DEAD-TIME LAWS AND THE MAXIMUM RATE OF A PARALYSABLE COUNTER

PROBLEM

X-rays from a copper film reach a pulse counter with slow, high-resolution pulse shaping. Photons that would each trigger the counter if it were live arrive at the true rate n. The dead time is τ.

(a) Find the distribution of the gaps between arrivals.
(b) Find the recorded rate m of a non-paralysable counter.
(c) Find the recorded rate m of a paralysable counter.
(d) Confirm (c) from the mean time between records.
(e) Find the maximum recorded rate of the paralysable counter.
(f) Compare the two laws at equal n and τ.
(g) Recover n from m, and remove any ambiguity with an absorber.
(h) Find how errors in m and τ pass into n.
(i) Evaluate the results for τ = 20 µs.

PREMISES AND CONVENTIONS

P1. The arrivals form a stationary Poisson process of constant rate n > 0. The number of arrivals in a time t is Poisson distributed with mean nt, and the numbers in disjoint time intervals are independent.

P2. The dead time τ > 0 is the same for every pulse.

P3. In a non-paralysable counter, each recorded arrival starts a dead time τ. An arrival during the dead time is lost and leaves the end of the dead time unchanged.

P4. In a paralysable counter, each arrival, recorded or lost, makes the counter dead for a time τ after that arrival. A run of overlapping dead times therefore gives one record, credited to the first arrival of the run.

P5. The recorded rate m is the number of records divided by the elapsed time, in the limit of a long time.

The dimensionless load is x = nτ, the mean number of arrivals in one dead time. The symbol e is the base of natural logarithms, and ln is the natural logarithm. The film enters the laws through n alone.

SOLUTION

(a) Gaps between arrivals

Let G be the waiting time from a chosen instant to the next arrival. The event G > t means that no arrival falls in an interval of length t. The Poisson probability of zero arrivals with mean nt is

P(G > t) = exp(−nt).

The probability density of G is minus the derivative of this function:

g(t) = n exp(−nt), t ≥ 0.

Its mean follows by integration by parts:

⟨G⟩ = ∫₀^∞ t n exp(−nt) dt = ∫₀^∞ exp(−nt) dt = 1/n.

The waiting time has no memory. If no arrival has come during a time s, the probability that none comes during a further time t is

P(G > s + t | G > s) = exp(−n(s + t)) / exp(−ns) = exp(−nt).

Numbers in disjoint intervals are independent, so the same distribution holds when the waiting starts at an arrival, or at any instant that is fixed by earlier arrivals. Successive gaps are therefore independent, and each has the density g.

(b) Non-paralysable counter

Take the time from one record to the next as a cycle. It has two parts.

First, the counter is dead for the fixed time τ. By P3, arrivals in this time do not change its length.

Second, the counter is live and waits for the next arrival. The end of the dead time is fixed by the last record, hence by earlier arrivals. By (a), the wait has the density g and the mean 1/n, whatever happened during the dead time.

The mean cycle is

⟨C⟩ = τ + 1/n = (1 + nτ)/n.

Successive cycles are independent and identically distributed with a finite mean. By the law of large numbers, K cycles last K⟨C⟩ to leading order in K, and they contain K records. Hence m = 1/⟨C⟩:

m = n/(1 + nτ)   (non-paralysable).

A balance of live time gives the same law. The counter is dead for a time τ per record, so its dead fraction is mτ and its live fraction is 1 − mτ. Records occur at the rate n during live time. Thus

m = n(1 − mτ), so m(1 + nτ) = n.

The derivative with respect to n is

dm/dn = [(1 + nτ) − nτ]/(1 + nτ)² = 1/(1 + nτ)² > 0.

The recorded rate rises with n at every load. Writing m = 1/(τ + 1/n) shows that it stays below 1/τ and tends to 1/τ as n → ∞.

(c) Paralysable counter

By P4, an arrival at time t₀ finds the counter live if no earlier arrival lies within the preceding time τ. The most recent earlier arrival decides this, because all others lie further back. The condition for a record is therefore a condition on one gap:

an arrival is recorded if the gap before it exceeds τ.

A gap exactly equal to τ has probability zero and needs no separate rule. From (a), the probability of a record is

p = P(G > τ) = exp(−nτ).

Now follow K successive arrivals. The gaps before them are independent, so by the law of large numbers the fraction recorded tends to p. The elapsed time divided by K tends to the mean gap 1/n. The recorded rate is the ratio of these limits:

m = p/(1/n) = n exp(−nτ)   (paralysable).

The first arrival of a measurement may lack a preceding gap. It changes the number of records by at most one, and this change divided by the elapsed time tends to zero.

(d) Confirmation from the time between records

Call a gap long if it exceeds τ and short otherwise. After a record, each short gap leads to a lost arrival that extends the dead time. The first long gap leads to the next record. The time between records is thus the sum of N short gaps and one long gap.

Each gap is long with probability p = exp(−nτ), independently of the others. With q = 1 − p,

P(N = k) = p qᵏ, k = 0, 1, 2, …

and the mean number of short gaps is ⟨N⟩ = q/p.

Let A be the mean length of a short gap. It is the average of t over the part of the density below τ, divided by the probability q of that part:

qA = ∫₀^τ t n exp(−nt) dt.

Integration by parts gives

qA = −τ exp(−nτ) + ∫₀^τ exp(−nt) dt
   = −τp + (1 − p)/n
   = 1/n − (τ + 1/n)p.

The mean length of a long gap is B = τ + 1/n, since by the absence of memory the wait beyond τ has the mean 1/n.

The mean time between records is

⟨N⟩A + B = qA/p + B
         = 1/(np) − (τ + 1/n) + (τ + 1/n)
         = 1/(np)
         = exp(nτ)/n.

Its reciprocal is n exp(−nτ), in agreement with (c).

(e) Maximum rate of the paralysable counter

Hold τ fixed and differentiate m = n exp(−nτ) by the product rule:

dm/dn = exp(−nτ) − nτ exp(−nτ) = (1 − nτ) exp(−nτ).

The exponential is positive, so the sign is that of 1 − nτ. The recorded rate rises for n < 1/τ, is stationary at n = 1/τ, and falls for n > 1/τ. The stationary point is therefore the global maximum over all n > 0:

n* = 1/τ,
m_max = (1/τ) exp(−1) = 1/(eτ).

The second derivative gives the curvature:

d²m/dn² = −τ exp(−nτ) − τ(1 − nτ) exp(−nτ) = τ(nτ − 2) exp(−nτ).

At n = 1/τ it equals −τ/e, which is negative, as a maximum requires.

At the maximum, one arrival comes per dead time on average, and the fraction 1/e of the arrivals is recorded. Beyond it, the fall in the recorded fraction outweighs the rise in the number of arrivals. For x > 0 the exponential series gives exp(x) > x²/2, so

mτ = x exp(−x) < 2/x,

and the recorded rate tends to zero as n → ∞.

The limit also constrains the shaping. A paralysable counter can reach a required recorded rate m if m ≤ 1/(eτ), that is, if τ ≤ 1/(em). Halving τ doubles the maximum recorded rate and doubles the true rate at which it occurs.

(f) Comparison of the two laws

In terms of x = nτ, the recorded fractions are

m/n = 1/(1 + x)   (non-paralysable),
m/n = exp(−x)   (paralysable).

For x > 0 the exponential series gives exp(x) > 1 + x. Taking reciprocals gives exp(−x) < 1/(1 + x). At equal n and τ, the paralysable counter therefore records less.

The expansions about x = 0 are

1/(1 + x) = 1 − x + x² − …
exp(−x) = 1 − x + x²/2 − …

The laws agree to first order in x. Their difference begins with x²/2.

At n = 1/τ the non-paralysable counter records 1/(2τ) and the paralysable counter 1/(eτ). Their ratio is e/2 = 1.36.

(g) Recovery of the true rate

Non-paralysable counter. From m(1 + nτ) = n it follows that n(1 − mτ) = m, so

n = m/(1 − mτ), for mτ < 1.

Each recorded rate below 1/τ belongs to one true rate.

Paralysable counter. Put s = mτ. The load solves

x exp(−x) = s.

By (e), the left side rises from 0 to 1/e on 0 ≤ x ≤ 1 and then falls towards 0. There are three cases:

• 0 < s < 1/e: two solutions, a lower one x_L < 1 and an upper one x_H > 1.
• s = 1/e: one solution, x = 1.
• s > 1/e: no solution, so a long-time rate of this size contradicts the premises.

For 0 < s < 1/e, both solutions can be found by iteration. For the lower one, start at x₀ = 0 and use

x_{k+1} = s exp(x_k).

The first step gives s > 0. The right side increases with x_k, so every later step is upward as well. No step passes x_L, because a value below x_L is mapped to a value below s exp(x_L) = x_L. The sequence converges, and its limit solves the equation. The limit is x_L, since no smaller solution exists.

For the upper one, start at x₀ = 1 and use

x_{k+1} = ln(x_k/s).

The first step gives ln(1/s) > 1. The right side again increases with x_k and maps x_H to itself. The sequence rises, stays at or below x_H, and converges to the one solution above 1, which is x_H.

Choice between the solutions. Insert an absorber that transmits each photon independently with the same known probability f, where 0 < f < 1. By the thinning theorem, the transmitted photons form a Poisson process of rate fn. The ratio of the recorded rates with and without the absorber is

r = fn exp(−fnτ) / [n exp(−nτ)] = f exp((1 − f)x).

This ratio increases with x. At x = 1 it has the value

r₁ = f exp(1 − f).

Hence r < r₁ selects the lower solution, and r > r₁ selects the upper one.

The dividing value is below 1. To see this, put u = 1 − f > 0. The inequality exp(u) > 1 + u also holds with −u in place of u, since exp(z) − 1 − z has its single minimum, zero, at z = 0. Thus f = 1 − u < exp(−u), and f exp(1 − f) < 1. A recorded rate that rises when the absorber is inserted therefore proves the upper solution. A recorded rate that falls does not by itself prove the lower one; r must be compared with r₁.

Use of the wrong inverse. Suppose that a paralysable reading is corrected with the non-paralysable formula. In units of 1/τ the result is

x_w = s/(1 − s), with s = x exp(−x).

Since s ≤ 1/e < 1, the denominator is positive. The statement x_w < x is then equivalent to each of the following lines:

x exp(−x) < x[1 − x exp(−x)],
exp(−x) + x exp(−x) < 1,
1 + x < exp(x).

The last line holds for every x > 0. The wrong inverse therefore gives too small a true rate at every load.

(h) Propagation of small errors

Take the logarithm of the paralysable law:

ln m = ln n − nτ.

For small changes of all three quantities, to first order,

dm/m = dn/n − τ dn − n dτ = (1 − x) dn/n − x dτ/τ.

Solving for the relative change of n, for x ≠ 1, gives

dn/n = [dm/m + x dτ/τ]/(1 − x).

An error in m is multiplied by 1/(1 − x), and a relative error in τ by x/(1 − x). Both factors grow without bound as x → 1. At the maximum itself, a small change of n leaves m unchanged to first order, so m carries no first-order information on n there.

For the non-paralysable counter at fixed τ, ln m = ln n − ln(1 + nτ) gives

dm/m = dn/n − τ dn/(1 + nτ) = (dn/n)/(1 + x),

so dn/n = (1 + x) dm/m. This factor is finite at every finite load.

(i) Numerical illustration: copper film, slow pulse shaping

Data. The counter is taken as paralysable with τ = 20 µs. The stipulated reading from the copper film is m = 12000 counts per second. With an absorber of transmission f = 0.5 in the beam, the stipulated reading is 7100 counts per second. Both readings are treated as long-time rates, without counting error.

Maximum. The true rate at the peak is

n* = 1/τ = 50000 s⁻¹,

and the largest recorded rate is

m_max = 1/(eτ) = 1.839 × 10⁴ s⁻¹.

A non-paralysable counter with the same dead time would record 25000 s⁻¹ at this true rate.

Candidate true rates. The reading gives

s = mτ = 0.240,

which is below 1/e = 0.368, so two solutions exist:

x_L = 0.3358, n_L = 1.679 × 10⁴ s⁻¹,
x_H = 2.228, n_H = 1.114 × 10⁵ s⁻¹.

Choice. The measured ratio is r = 0.592, and the dividing value is r₁ = f exp(1 − f) = 0.824. Since r < r₁, the lower solution applies. As a cross-check, the rates predicted with the absorber are 7097 s⁻¹ for the lower solution and 1.828 × 10⁴ s⁻¹ for the upper one. The second reading lies closer to the former.

Where do the two candidate true rates lie on the paralysable curve? The plot shows the recorded rate m against the true rate n for both laws at τ = 20 µs, with the reading without the absorber, m = 12000 counts per second, as a horizontal line. The paralysable curve crosses this line once on each side of its maximum at n = 1/τ, whereas the non-paralysable curve keeps rising and crosses it only once.

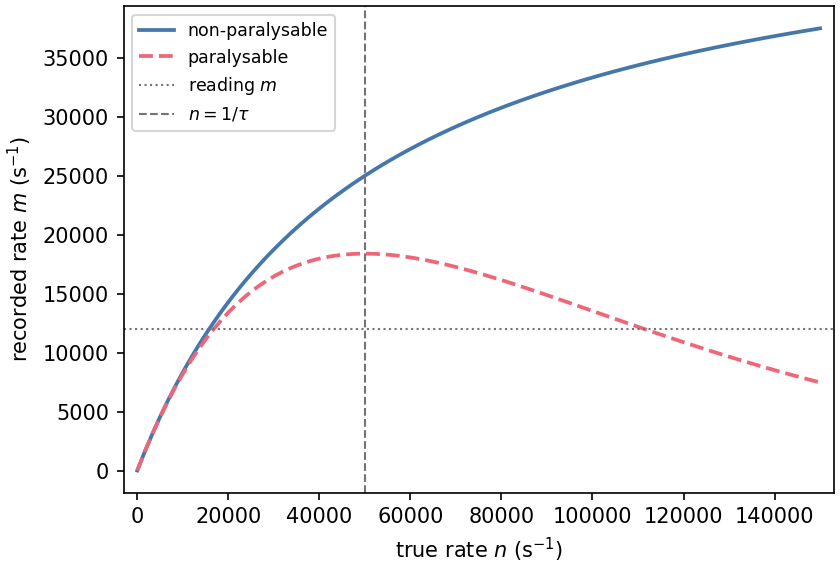

Result. The true rate without the absorber is

n = 1.68 × 10⁴ s⁻¹.

The fraction of arrivals lost is 1 − exp(−x_L) = 0.285. The non-paralysable inverse would have given 1.58 × 10⁴ s⁻¹, which is too small, as (g) requires. At this load, a small relative error in m is multiplied by 1.51, and one in τ by 0.505.

FINAL ANSWERS

Non-paralysable: m = n/(1 + nτ).
Paralysable: m = n exp(−nτ), with the maximum m_max = 1/(eτ) at n = 1/τ.
For τ = 20 µs: m_max = 1.839 × 10⁴ s⁻¹ at n = 50000 s⁻¹.